\section*{Output resistance of a two-phase switched-capacitor converter}

\subsection*{One-capacitor model}

Premises: one linear flying capacitor $C$; two phases, each lasting $1/(2f)$; total loop resistance $R$ in each phase; constant $V_\mathrm{in}$ and $V_\mathrm{out}$; instantaneous switching without stray capacitance or drive energy. For conversion ratio $M$ and mean load current $I$, define $R_\mathrm{out}$ by
\begin{equation}
V_\mathrm{out}=MV_\mathrm{in}-R_\mathrm{out}I .
\end{equation}

Take $M=1/n$, with $n=1$ or $2$. In phase 1 the capacitor lies across the input ($n=1$) or between input and output ($n=2$). In phase 2 it lies across the output. Its voltage $v$, the single state variable, obeys in phase $j$
\begin{equation}
RC\,\dot v=U_j-v,\qquad U_1=V_\mathrm{in}-(n-1)V_\mathrm{out},\qquad U_2=V_\mathrm{out}.
\end{equation}

\subsection*{Periodic solution}

Put $x=1/(4fRC)$. Each phase multiplies $v-U_j$ by $\lambda=e^{-2x}$. In the periodic state the voltages $v_1$, $v_2$ at the ends of the phases satisfy
\begin{equation}
v_1=U_1+\lambda(v_2-U_1),\qquad v_2=U_2+\lambda(v_1-U_2).
\end{equation}
Solving,
\begin{equation}
v_1=\frac{U_1+\lambda U_2}{1+\lambda},\qquad v_2=\frac{U_2+\lambda U_1}{1+\lambda}.
\end{equation}
The charge taken up and released per cycle is
\begin{equation}
q=C(v_1-v_2)=C\,(V_\mathrm{in}-nV_\mathrm{out})\tanh x .
\end{equation}
The input supplies $q$ once per cycle and the output receives it $n$ times, so $I=nfq$ and
\begin{equation}\label{eq:rout}
R_\mathrm{out}=\frac{1}{n^2fC}\coth\frac{1}{4fRC}.
\end{equation}
At equal $f$, $R$ and $C$, the 2:1 converter has one quarter of the 1:1 resistance. The efficiency is $\eta=nV_\mathrm{out}/V_\mathrm{in}$.

The slow-switching ($x\to\infty$) and fast-switching ($x\to0$) limits are
\begin{equation}
R_\mathrm{SSL}=\frac{1}{n^2fC},\qquad R_\mathrm{FSL}=\frac{4R}{n^2}.
\end{equation}
Since $R_\mathrm{out}=R_\mathrm{SSL}\coth x=R_\mathrm{FSL}\,x\coth x$, it exceeds both.

\subsection*{Comparison with the general statement}

Now let each phase $j$ be a single loop with duration $t_j$, resistance $R_j$ and series capacitance $C_j$. Let charge balance fix its charge at $q_j=a_jI/f$ and the mean input current at $MI$. The loop current decays as $e^{-t/R_jC_j}$. Normalising it to $q_j$ and integrating the Joule heat gives
\begin{equation}
E_j=\frac{q_j^2}{2C_j}\coth\frac{t_j}{2R_jC_j}.
\end{equation}
Stored energy is periodic, so $f\sum_jE_j=(MV_\mathrm{in}-V_\mathrm{out})I=R_\mathrm{out}I^2$. Hence
\begin{equation}
R_\mathrm{out}=\sum_j\frac{a_j^2}{2fC_j}\coth\frac{t_j}{2R_jC_j}.
\end{equation}
The one-capacitor model has two equal terms with $|a_j|=1/n$ and $t_j=1/(2f)$, which reproduces Eq.~\eqref{eq:rout}. The quarter arises because each 2:1 phase carries half the output charge, and heat is quadratic in charge.

\subsection*{Numbers}

Model a microcontroller supply with a MOS flying capacitor of assumed constant capacitance $C=1$~nF and an assumed $R=2~\Omega$. For 2:1 conversion, $R_\mathrm{FSL}=2~\Omega$.

\begin{center}
\begin{tabular}{ccccc}
$f$ (MHz) & $x$ & $R_\mathrm{out}$, 1:1 ($\Omega$) & $R_\mathrm{out}$, 2:1 ($\Omega$) & $R_\mathrm{SSL}$, 2:1 ($\Omega$)\\
\hline
25 & 5 & 40.0 & 10.0 & 10\\
100 & 1.25 & 11.8 & 2.95 & 2.50\\
400 & 0.3125 & 8.26 & 2.06 & 0.625
\end{tabular}
\end{center}

At 100~MHz, with $V_\mathrm{in}=2.4$~V and $I=20$~mA, the 2:1 model gives $V_\mathrm{out}=1.141$~V and $\eta=95.1$\,\%, dissipating 1.18~mW. The capacitor voltage swings between 1.15~V and 1.25~V, the range over which $C$ has been assumed constant.

The plot below shows $R_\mathrm{out}$ against $f$ for both converters at $C=1$~nF and $R=2~\Omega$, with the 2:1 curve a factor of 4 below the 1:1 curve throughout. The 2:1 resistance follows $R_\mathrm{SSL}\propto 1/f$ at low frequency and levels off at $R_\mathrm{FSL}=2~\Omega$ at high frequency. The two limits cross at $x=1$, or $f=125$~MHz, where $R_\mathrm{out}$ exceeds each by the factor $\coth 1=1.31$.

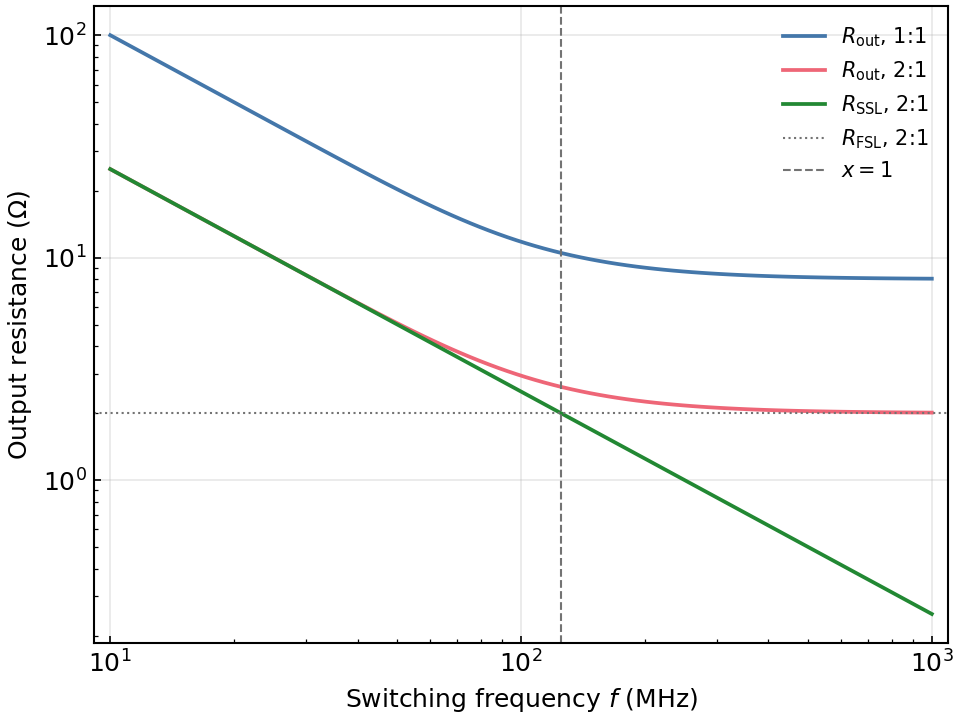

